# The corrected dose at a pad edge

**Conventions.** A pad fills the half-plane $x>0$ and its dose $D(x)$ does not depend on $y$. Energy is measured in units in which the forward-scattered part of a dose $D$ deposits the energy $D$. The forward range is set to zero, so this part stays at the point of exposure. The backscattered part is spread by a kernel $g$ and carries $\eta$ times the forward energy. The kernel satisfies

$$g(x)\ge 0,\qquad g(-x)=g(x),\qquad \int_{-\infty}^{\infty}g(x)\,dx=1 ,$$

and $0<\eta<1$ throughout. With

$$(GD)(x)=\int_0^\infty g(x-y)\,D(y)\,dy ,$$

the demand of unit energy everywhere inside the pad reads

$$D(x)+\eta\,(GD)(x)=1,\qquad x\ge 0. \tag{1}$$

No dose is given at $x<0$, and no condition is set on the energy there.

## Problem 1. The line kernel

A point exposure at the origin spreads its backscattered energy with the normalised density $e^{-(x^2+y^2)/\beta^2}/(\pi\beta^2)$. Find $g$, and find the energy at the edge of a pad exposed with the uniform dose $1/(1+\eta)$.

**Solution.** The dose does not vary along $y$, so the density is integrated over $y$. With $\int_{-\infty}^\infty e^{-y^2/\beta^2}dy=\sqrt\pi\,\beta$,

$$g(x)=\frac{1}{\sqrt{\pi}\,\beta}\,e^{-x^2/\beta^2}.$$

This kernel is nonnegative, even and normalised.

At the edge, a uniform dose receives backscatter from one half of the kernel, and $\int_0^\infty g\,dx=1/2$ by symmetry. The energy there is

$$\varepsilon_{\rm u}=\frac{1+\eta/2}{1+\eta}<1 .$$

Deep inside, the same dose gives $(1+\eta)/(1+\eta)=1$. The uniform dose therefore underexposes the edge, and $D$ has to vary with $x$.

## Problem 2. One solution, and its deep limit

Show that (1) has exactly one bounded solution, that this solution is positive, and that it tends to $1/(1+\eta)$ deep inside the pad.

**Solution.** Since $g\ge0$ has unit integral, $\sup|Gf|\le\sup|f|$ for bounded $f$. The map $T f=1-\eta\,Gf$ thus shrinks distances in the supremum norm by at least the factor $\eta<1$. By Banach's fixed-point theorem it has exactly one bounded fixed point, which is $D$.

If $0\le f\le1$, then $0\le Gf\le1$ and $1-\eta\le Tf\le1$. Iteration from $f=1$ stays within these bounds, and so does its limit:

$$1-\eta\le D(x)\le 1 .$$

The dose is positive. It is also continuous on $x\ge0$, because the convolution of an integrable function with a bounded one is continuous.

For the deep limit, let $l$ and $L$ be the lower and upper limits of $D(x)$ as $x\to\infty$. Write

$$(GD)(x)=\int_{-\infty}^{x}g(u)\,D(x-u)\,du .$$

By Fatou's lemma, applied with $D$ bounded and $g$ integrable, the lower and upper limits of $GD$ lie between $l$ and $L$. Equation (1) then gives

$$L\le 1-\eta l,\qquad l\ge 1-\eta L .$$

Subtraction yields $L-l\le\eta(L-l)$, hence $L=l$. Call the common value $D_\infty$. Then $GD\to D_\infty$ as well, and (1) becomes $D_\infty+\eta D_\infty=1$:

$$D_\infty=\frac{1}{1+\eta}. \tag{2}$$

## Problem 3. The equation for the slope

Show that $D'$ is integrable on $x>0$ and satisfies

$$D'(x)+\eta\,(GD')(x)=-\eta\,D(0)\,g(x) \tag{3}$$

for almost every $x>0$.

**Solution.** The slope is constructed first, so that its existence need not be assumed. For integrable $f$,

$$\int_0^\infty|Gf|\,dx\le\int_0^\infty|f|\,dx .$$

The fixed-point argument of Problem 2 therefore works in the space of integrable functions too. It gives one integrable $f$ with

$$f+\eta\,Gf=-\eta\,g .$$

Set $E(x)=1+\int_0^x f(t)\,dt$, which is bounded. Exchanging the order of integration,

$$(GE)(x)=\int_{-\infty}^{x}g(u)\,du+\int_0^\infty f(t)\int_{-\infty}^{x-t}g(u)\,du\,dt .$$

Its derivative is $g+Gf$ almost everywhere. The term $g$ comes from the edge, where $E$ starts with the value 1. Consequently

$$(E+\eta\,GE)'=f+\eta\,g+\eta\,Gf=0 ,$$

and $E+\eta\,GE=c$ with a constant $c$.

If $c$ were zero, $E=-\eta\,GE$ would force $\sup|E|\le\eta\sup|E|$, so $E=0$, against $E(0)=1$. Hence $c\ne0$, and $E/c$ is a bounded solution of (1). By uniqueness $D=E/c$, with $D(0)=1/c$ and $D'=f/c$. Dividing the equation for $f$ by $c$ gives (3).

## Problem 4. The square-root law

Derive $D(0)$ without solving (1).

**Solution.** Multiply (3) by $D(x)$ and integrate over the pad:

$$\int_0^\infty D\,D'\,dx+\eta\int_0^\infty D\,(GD')\,dx=-\eta\,D(0)\int_0^\infty g\,D\,dx. \tag{4}$$

*Left side.* Since $g$ is even, $G$ can be moved to the other factor. Fubini's theorem permits the exchange, because $D$ is bounded and $D'$ and $g$ are integrable. Equation (1) then replaces $\eta\,GD$ by $1-D$:

$$\eta\int_0^\infty D\,(GD')\,dx=\int_0^\infty D'\,\eta\,(GD)\,dx=\int_0^\infty D'(1-D)\,dx .$$

The products $DD'$ cancel, and the left side of (4) is

$$\int_0^\infty D'\,dx=D_\infty-D(0).$$

*Right side.* Again because $g$ is even, $\int_0^\infty g\,D\,dx=(GD)(0)$. Equation (1) at $x=0$ gives $\eta\,(GD)(0)=1-D(0)$. The right side of (4) is $-D(0)\,[1-D(0)]$.

Equating the two sides,

$$D_\infty-D(0)=-D(0)+D(0)^2\quad\Longrightarrow\quad D(0)^2=D_\infty .$$

Problem 2 showed $D(0)>0$, so with (2)

$$\boxed{D(0)=\frac{1}{\sqrt{1+\eta}},\qquad \frac{D(0)}{D_\infty}=\sqrt{1+\eta}} \tag{5}$$

The shape and the width of $g$ have dropped out. The premises used are $g\ge0$, evenness, unit integral, zero forward range and $0<\eta<1$.

## Problem 5. A kernel with a closed solution

Solve (1) for $g(x)=e^{-|x|/b}/(2b)$ and compare with (5).

**Solution.** Measure $x$ in units of $b$ and try $D=a+Ae^{-kx}$ with $k>1$. Splitting the integral at $y=x$,

$$GD=a\left(1-\frac{e^{-x}}{2}\right)+A\left[\frac{e^{-kx}}{1-k^2}-\frac{e^{-x}}{2(1-k)}\right].$$

Equation (1) has to hold separately for each function of $x$:

- constant: $a(1+\eta)=1$;
- $e^{-kx}$: $1+\eta/(1-k^2)=0$, so $k=\sqrt{1+\eta}$;
- $e^{-x}$: $a+A/(1-k)=0$, so $A=a(k-1)$.

With the length restored,

$$D(x)=\frac{1+(k-1)\,e^{-kx/b}}{k^2},\qquad k=\sqrt{1+\eta}.$$

At the edge $D(0)=k/k^2=1/\sqrt{1+\eta}$, in agreement with (5). The dose falls monotonically to $1/(1+\eta)$ over the length $b/k$.

## Problem 6. Large pad on silicon at 100 kV

Model a large pad on silicon, exposed at 100 kV, as a half-plane with the Gaussian kernel of Problem 1. The backscatter ratio $\eta=0.6$ and the range $\beta=30$ µm are assumed; the voltage enters the model through these two parameters. The dose deep inside the pad is given as 30 electrons per nm². Find the edge dose, the energy on both sides of the edge, and the dose profile.

**Solution.** *Edge dose.* By (5) the edge needs $\sqrt{1+\eta}=1.265$ times the deep dose:

$$n(0)=37.9\ \text{electrons per nm}^2 .$$

In normalised form $D_\infty=0.6250$ and $D(0)=0.7906$. The range $\beta$ does not enter these values.

*Energy at the edge.* The backscattered energy $\eta\,g*D$ is continuous across $x=0$, while the forward part drops from $D(0)$ to zero.

| Dose | energy just inside | energy just outside |
|---|---|---|
| uniform, $1/(1+\eta)$ | 0.812 | 0.188 |
| corrected | 1 | 0.209 |

The correction lifts the inside energy to its target. It also raises the energy just outside, from $\eta/[2(1+\eta)]$ to $1-1/\sqrt{1+\eta}$.

*Comparison with a local rule.* Dividing the target by the energy that a uniform unit dose would deposit at the same point gives $1/(1+\eta/2)=0.7692$ at the edge. Since $(1+\eta/2)^2=1+\eta+\eta^2/4>1+\eta$, this value lies below the edge dose (5).

*Profile.* Put $D=D_\infty+h$. For the Gaussian kernel

$$(GD_\infty)(x)=D_\infty\left[1-\tfrac12\,\mathrm{erfc}(x/\beta)\right],$$

so (1) becomes an equation for the excess $h$:

$$h+\eta\,Gh=\frac{\eta}{2(1+\eta)}\,\mathrm{erfc}\!\left(\frac{x}{\beta}\right).$$

Set $h=0$ beyond $5\beta$, and replace the remaining integral by Simpson's rule with step $0.05\,\beta$. This leaves a linear system for $h$ at the grid points. Its solution gives the following doses.

| $x/\beta$ | $x$ (µm) | $D(x)$ | electrons per nm² |
|---|---|---|---|
| 0 | 0 | 0.7906 | 37.9 |
| 1/4 | 7.50 | 0.7367 | 35.4 |
| 1/2 | 15 | 0.6914 | 33.2 |
| 1 | 30 | 0.6382 | 30.6 |
| 2 | 60 | 0.6239 | 29.9 |
| 4 | 120 | 0.6250 | 30.0 |

The first row comes from the linear system, without use of (5), and reproduces $1/\sqrt{1+\eta}$. The last row reproduces the deep limit $1/(1+\eta)$. For this model, the square-root law fixes the edge dose from $\eta$ alone, and $\beta$ sets the distance over which the dose falls to its deep value.

The dose for the Gaussian kernel, taken from the linear system, is compared with the closed solution for the exponential kernel of Problem 5, both at $\eta=0.6$ and with distances in units of $\beta$ and $b$, respectively. Both start at $1/\sqrt{1+\eta}$ and approach $1/(1+\eta)$. Between these shared values the profiles differ, and in the scaled distance the Gaussian one falls sooner.

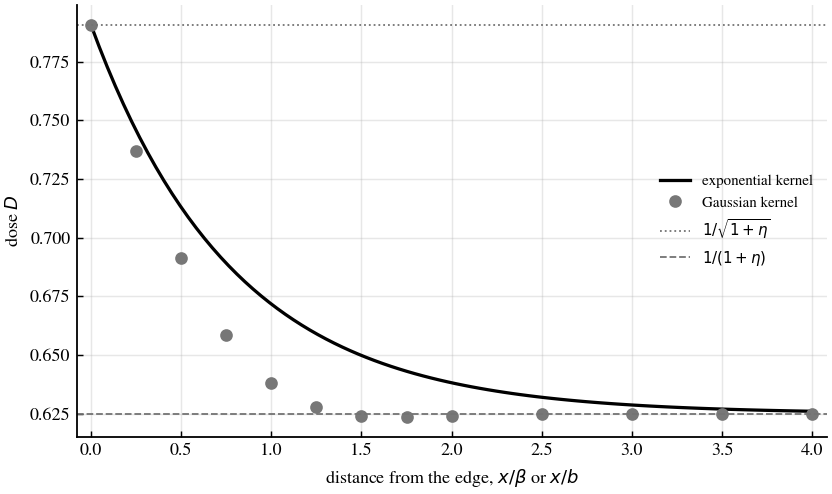

